\section*{Edge dislocation density from island twist}

I consider a film that forms when square islands of side $L$ grow together into a gapless square grid. Island $i$ is rotated as a rigid body by a small angle $\omega_i$, its twist, about the growth axis $c$. The twists are independent Gaussian variables with mean zero and standard deviation $w$, in radians. I count the edge dislocations that run along $c$ and that the twists require. Their density $\rho$ is the number of lines crossing unit area of the growth plane. Lines lying in the interface with the substrate do not cross that plane inside the film and are not counted.

\subsection*{Problem 1. The Burgers content of one boundary}

Two neighbouring islands have twists $\omega_1$ and $\omega_2$. How many edge dislocations per unit length does their straight boundary need, if every Burgers vector has length $b$, is normal to the boundary and has the same sign?

\textbf{Solution.} I take a vector $\mathbf V$ of length $\ell$ along the boundary, in the growth plane. Let $R(\omega)$ be the rotation by $\omega$ about $c$. In the untwisted reference lattice, $\mathbf V$ reads $R(-\omega_1)\mathbf V$ when measured from the first island and $R(-\omega_2)\mathbf V$ when measured from the second. With no long-range strain in the islands, the difference of these readings is the sum of the Burgers vectors met along $\mathbf V$, up to the sign convention for the circuit.

With $\Delta=\omega_2-\omega_1$ and $\bar\omega=(\omega_1+\omega_2)/2$,
\begin{equation}
R(-\omega_2)\mathbf V-R(-\omega_1)\mathbf V
=R(-\bar\omega)\left[R(-\Delta/2)-R(\Delta/2)\right]\mathbf V .
\end{equation}
The cosine parts of the two rotations in the bracket cancel. The sine parts add and turn $\mathbf V$ by a right angle. The sum of the Burgers vectors is therefore normal to the boundary as seen in the median lattice, and its length is $2\ell|\sin(\Delta/2)|$. Dividing by $b\ell$ gives the number per unit length,
\begin{equation}
\nu=\frac{2|\sin(\Delta/2)|}{b}\simeq\frac{|\Delta|}{b},
\label{eq:nu}
\end{equation}
where the last form is the leading order in $\Delta$. The rotation axis lies in the boundary plane, so the twist of islands about $c$ produces a tilt boundary, built from edge lines along $c$.

\subsection*{Problem 2. A side that holds few dislocations}

The lines in a boundary are evenly spaced by $D=1/\nu$. A side of length $L$ need not hold a whole number of spacings. What is the mean number of lines on it, if the position of the row relative to the corner is uniformly distributed over one spacing?

\textbf{Solution.} I put the lines at $(k+u)D$ with integer $k$ and with $u$ uniform between 0 and 1. I write $L/D=m+f$, with $m$ a whole number and $0\le f<1$. The side holds $m+1$ lines when $u<f$ and $m$ lines otherwise. The mean is
\begin{equation}
(m+1)f+m(1-f)=m+f=\frac{L}{D}=\nu L .
\label{eq:phase}
\end{equation}
The mean count is $\nu L$ even when $D$ exceeds $L$. I can therefore use the line density $\nu$ on short sides without rounding.

\subsection*{Problem 3. The mean misorientation}

What is the mean of $|\Delta|$ over the boundaries?

\textbf{Solution.} The difference of two independent Gaussian variables is Gaussian, and the variances add. Thus $\Delta$ has mean zero and variance $2w^2$. The probability density of $x=|\Delta|$ is
\begin{equation}
p(x)=\frac{1}{w\sqrt{\pi}}\,e^{-x^2/(4w^2)},\qquad x\ge 0,
\label{eq:p}
\end{equation}
and its first moment is
\begin{equation}
\langle|\Delta|\rangle=\frac{1}{w\sqrt\pi}\int_0^\infty x\,e^{-x^2/(4w^2)}\,dx
=\frac{2w^2}{w\sqrt\pi}=\frac{2w}{\sqrt\pi}.
\label{eq:mean}
\end{equation}

Two shortcuts fail here. The root mean square misorientation is $\sqrt2\,w$, and putting it in place of the mean would multiply the count by $\sqrt{\pi/2}$. Averaging the spacing $b/|\Delta|$ is worse: $p(0)$ is positive, so the integral of $p(x)/x$ diverges logarithmically at $x=0$. The quantity to average is the line density.

\subsection*{Problem 4. From one boundary to the film}

What is the dislocation density of the whole grid? How much does the small-angle form of (\ref{eq:nu}) change it?

\textbf{Solution.} Each island has a perimeter $4L$, and each side belongs to two islands. The boundary length per island is $2L$ and the area per island is $L^2$, so the boundary length per unit area is $2/L$. I multiply it by the mean line density $\langle|\Delta|\rangle/b$:
\begin{equation}
\rho_0=\frac{2}{L}\,\frac{1}{b}\,\frac{2w}{\sqrt\pi}
=\frac{4w}{\sqrt\pi\,b\,L}.
\label{eq:rho}
\end{equation}
The misorientations of two sides of the same island are correlated, because they share a twist. This does not affect (\ref{eq:rho}), since the mean of a sum is the sum of the means.

For the sine I use
\begin{equation}
x-\frac{x^3}{24}\le 2|\sin(x/2)|\le x,\qquad x\ge0 .
\end{equation}
The density (\ref{eq:p}) gives $\langle x^3\rangle=4w^2\langle x\rangle$. The density $\rho_{\sin}$ obtained with the full sine therefore obeys
\begin{equation}
1-\frac{w^2}{6}\le\frac{\rho_{\sin}}{\rho_0}\le1 .
\label{eq:sine}
\end{equation}

The premise behind (\ref{eq:rho}) is that every boundary finds Burgers vectors of length $b$ along its own normal. By the triangle inequality, $n$ vectors of length $b$ add up to at most $nb$. For a given Burgers content no other choice of directions needs fewer lines, so, to leading order in $w$, $\rho_0$ is the smallest density for vectors of this length.

\subsection*{Problem 5. A hexagonal basal plane}

In a wurtzite layer the shortest translations in the basal plane are six vectors of length $b$, at steps of $\pi/3$. One set of parallel island sides has its normal along such a vector. What is the least density if only these six Burgers vectors are allowed? I work to leading order in $w$, so I take their directions at zero twist.

\textbf{Solution.} The first set of sides meets the premise of Problem 1 and needs $|\Delta|/b$ lines per unit length.

The normal of the second set is turned by $\pi/2$. It lies midway between two allowed vectors, at $\pi/6$ from each. No allowed vector has a component along this normal greater than $b\cos(\pi/6)=\sqrt3\,b/2$. The number of lines per unit length therefore satisfies
\begin{equation}
\nu_2\ge\frac{|\Delta|}{b\cos(\pi/6)}=\frac{2}{\sqrt3}\,\frac{|\Delta|}{b}.
\end{equation}
Equal numbers of the two nearest vectors reach this bound, because their components along the boundary cancel. If each of the two kinds forms an evenly spaced row with uniform phase, (\ref{eq:phase}) holds for each row.

Each set of sides contributes a boundary length $1/L$ per unit area. With $q=2/\sqrt3$,
\begin{equation}
\rho_{\rm hex}=\frac{1+q}{L}\,\frac{2w}{\sqrt\pi\,b}
=g\,\rho_0,\qquad
g=\frac{1+q}{2}=\frac12+\frac1{\sqrt3}.
\label{eq:hex}
\end{equation}
The factor $g$ is 1.077. It comes from placing a square grid of boundaries on a lattice with sixfold directions.

\subsection*{Problem 6. The spread between finite arrays}

I take an array of $N=m^2$ islands with periodic edges and $m\ge3$. What is the relative standard deviation of its density, from one draw of the twists to the next? I use the counts of Problem 5, averaged over the row phases.

\textbf{Solution.} I measure variances in units of $2w^2$, the variance of $\Delta$. From (\ref{eq:mean}), the variance of $|\Delta|$ is
\begin{equation}
v=1-\frac{2}{\pi}.
\end{equation}

Two sides of one island have misorientations such as $X=\omega_1-\omega_2$ and $Y=\omega_1-\omega_3$. Their covariance is $w^2$, so their correlation coefficient is $1/2=\cos(\pi/3)$. I can write
\begin{equation}
X=\sqrt2\,w\,r\cos\theta,\qquad Y=\sqrt2\,w\,r\cos(\theta-\pi/3),
\end{equation}
with $\theta$ uniform, $r$ independent of $\theta$ and $\langle r^2\rangle=2$. The product of the cosines is $\frac12\left[\cos(2\theta-\pi/3)+\frac12\right]$, and therefore
\begin{equation}
\frac{\langle|XY|\rangle}{2w^2}
=\frac1\pi\int_0^\pi\left|\cos u+\tfrac12\right|du
=\frac{\sqrt3}{\pi}+\frac16 .
\label{eq:xy}
\end{equation}
The expression between the bars changes sign at $u=2\pi/3$, where I split the integral. Subtracting the product of the means gives the covariance of $|X|$ and $|Y|$,
\begin{equation}
\kappa=\frac{\sqrt3-2}{\pi}+\frac16 ,
\end{equation}
which is 0.0814. It is positive.

Now I count pairs. The four sides of an island form one pair within the first set, one pair within the second and four mixed pairs. For $m\ge3$ two different sides share at most one island, so no pair is counted twice. Sides without a common island are independent. The sides of the two sets carry the weights $1$ and $q$, and the variance of the weighted sum of $|\Delta|$ is
\begin{equation}
2w^2N\left[(1+q^2)(v+2\kappa)+8q\kappa\right].
\end{equation}
The mean of the same sum is $N(1+q)\,2w/\sqrt\pi$. The relative standard deviation is
\begin{equation}
\frac{\delta\rho}{\rho_{\rm hex}}
=\left\{\frac{\pi\left[(1+q^2)(v+2\kappa)+8q\kappa\right]}{2N(1+q)^2}\right\}^{1/2}.
\label{eq:spread}
\end{equation}
Neither $w$, $b$ nor $L$ appears in it. For these arrays the spread falls as $N^{-1/2}$. Setting $\kappa=0$, as if the boundaries were independent, would make it too small.

\subsection*{Problem 7. InN on GaN with islands of 100 nm}

I apply the results to a model layer of the InN-on-GaN kind. The GaN template sets the common reference orientation, and the islands have side $L=$ 100 nm. I assume a Burgers vector length $b=$ 0.35 nm and a twist standard deviation $w=$ 0.01 rad, which is 0.573 degrees. What are the dislocation density, the mean number of lines per side and the spread for a periodic array of 20 by 20 islands? What island side would bring the density to 10¹⁰ cm$^{-2}$ at the same twist?

\textbf{Solution.} The mean misorientation (\ref{eq:mean}) is 0.0113 rad. A boundary with this misorientation and with normal Burgers vectors has a line spacing $b/\langle|\Delta|\rangle$ of 31.0 nm.

Equation (\ref{eq:rho}) gives
\[
\rho_0=\frac{4w}{\sqrt\pi\,b\,L},
\]
with the value 6.45 × 10¹⁰ cm$^{-2}$. This is the density for Burgers vectors normal to every side. The hexagonal basal plane of the model layer offers them on one set of sides, so I multiply by $g$ from (\ref{eq:hex}). The resulting density $\rho_{\rm hex}$ is 6.95 × 10¹⁰ cm$^{-2}$.

The mean numbers of lines per side are as follows.

\begin{center}
\begin{tabular}{ll}
Set of sides & Mean lines per side \\
\hline
normal along a shortest translation & 3.22 \\
normal midway between two translations & 3.72 \\
\end{tabular}
\end{center}

Each island owns one side of each set, since every side is shared by two islands. The sum of the two entries is therefore the number of lines per island, 6.95, which equals $\rho_{\rm hex}L^2$.

By (\ref{eq:sine}), the small-angle form raises $\rho_0$ by a fraction of about $w^2/6$, here 1.67 × 10⁻⁵. For the periodic array, (\ref{eq:spread}) gives a relative standard deviation of 4.09\%.

At fixed $w$ and $b$ the density is inversely proportional to $L$. The side that gives the target density $\rho_t$ is
\begin{equation}
L_t=\frac{4gw}{\sqrt\pi\,b\,\rho_t},
\end{equation}
which is 695 nm. The densities and $L_t$ rest on the assumed $b$ and $w$ and belong to the model layer. Both densities are proportional to $w$ and inversely proportional to $b$, so another pair of values rescales them directly.

On logarithmic axes the density $\rho_{\rm hex}$ falls along parallel straight lines as the island side $L$ grows. The lines are drawn for $w=$ 0.005, 0.01 and 0.02 rad, with $b$ held at 0.35 nm. The middle line meets the target density $\rho_t$ at $L_t$, and each doubling of $w$ doubles the side at which the target is reached.

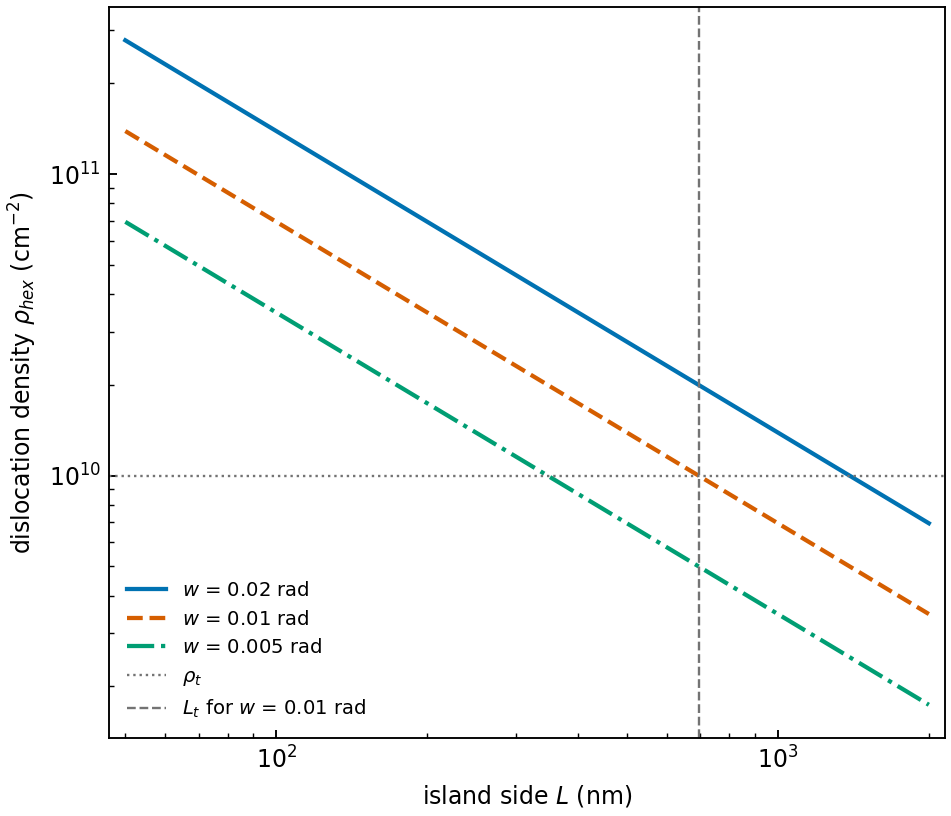

